A crack in an isotropic, linear-elastic plate carries an unknown mixture of opening ($K_I$) and shear ($K_{II}>0$). The singular hoop stress around its tip has been calculated at a fixed small radius and divided by its largest value, so the load's magnitude is lost. Find the mixing ratio $m=K_I/K_{II}$ from the black curve, then the kink direction given by the maximum hoop-stress criterion.

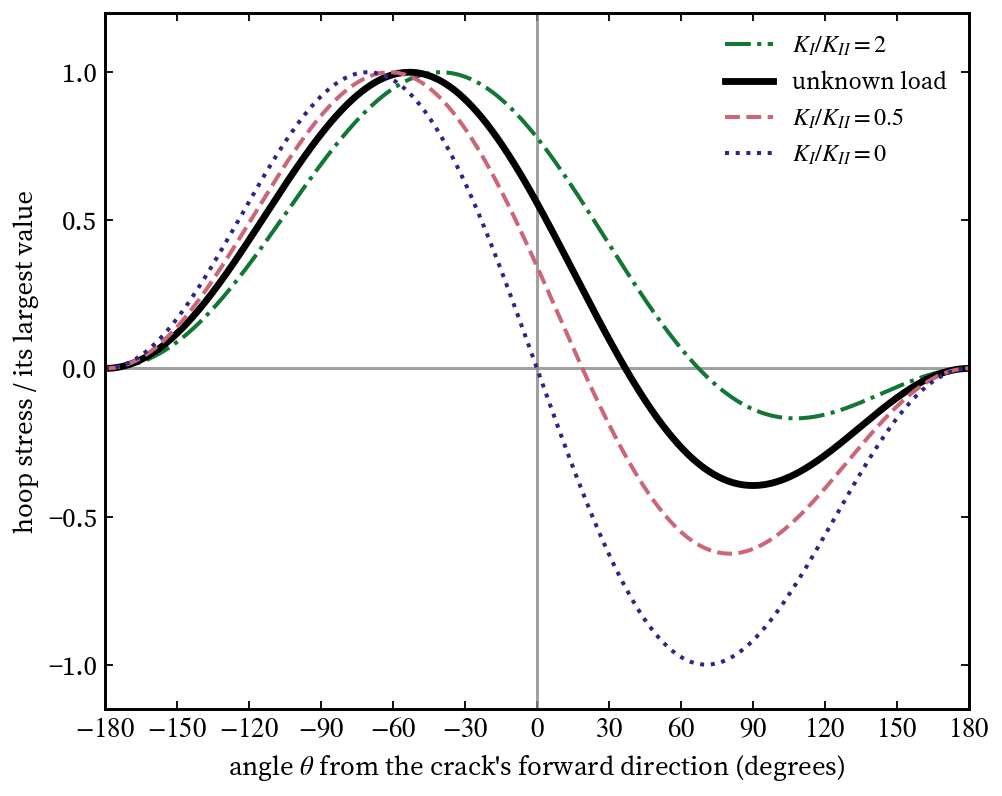

**Choose a feature.** With $\theta$ measured from the forward direction,

$$\sigma_{\theta\theta}\propto\cos^2\frac{\theta}{2}\left(m\cos\frac{\theta}{2}-3\sin\frac{\theta}{2}\right).$$

A zero crossing is unaffected by the normalisation. Away from the crack faces, the bracket must vanish there:

$$m=3\tan\frac{\theta_z}{2}.$$

**Read and solve.** The black curve crosses zero at $\theta_z\approx37^\circ$, so $m\approx3\tan18.5^\circ\approx1.0$. Opening and shear have equal intensity factors.

**Test it on the compressive side.** The hoop stress is stationary where the singular shear stress $\sigma_{r\theta}$ vanishes:

$$m\sin\theta+3\cos\theta-1=0.$$

Read the angle of the black trough and insert it. One trigonometric term drops out, and $m$ follows without a calculator. It agrees with the value from the crossing.

**Find the kink.** With $t=\tan(\theta/2)$, the same condition becomes

$$2t^2-mt-1=0.$$

Its two roots belong to the trough and the peak, and their product is $-\tfrac12$ for every $m$. The position of greatest compression therefore fixes the direction of greatest tension. For $m=1$ the negative root is $t=-\tfrac12$, which gives $\theta\approx-53^\circ$, where the black curve has its maximum.

**Why not start from the peak?** Near this solution, a $1^\circ$ reading error changes $m$ by about 0.03 at the zero crossing but by about 0.07 at the peak. The peak is also flat, so its angle is harder to read. The direction in which the crack is predicted to grow is thus a poorer gauge of the load than the direction in which the hoop stress vanishes.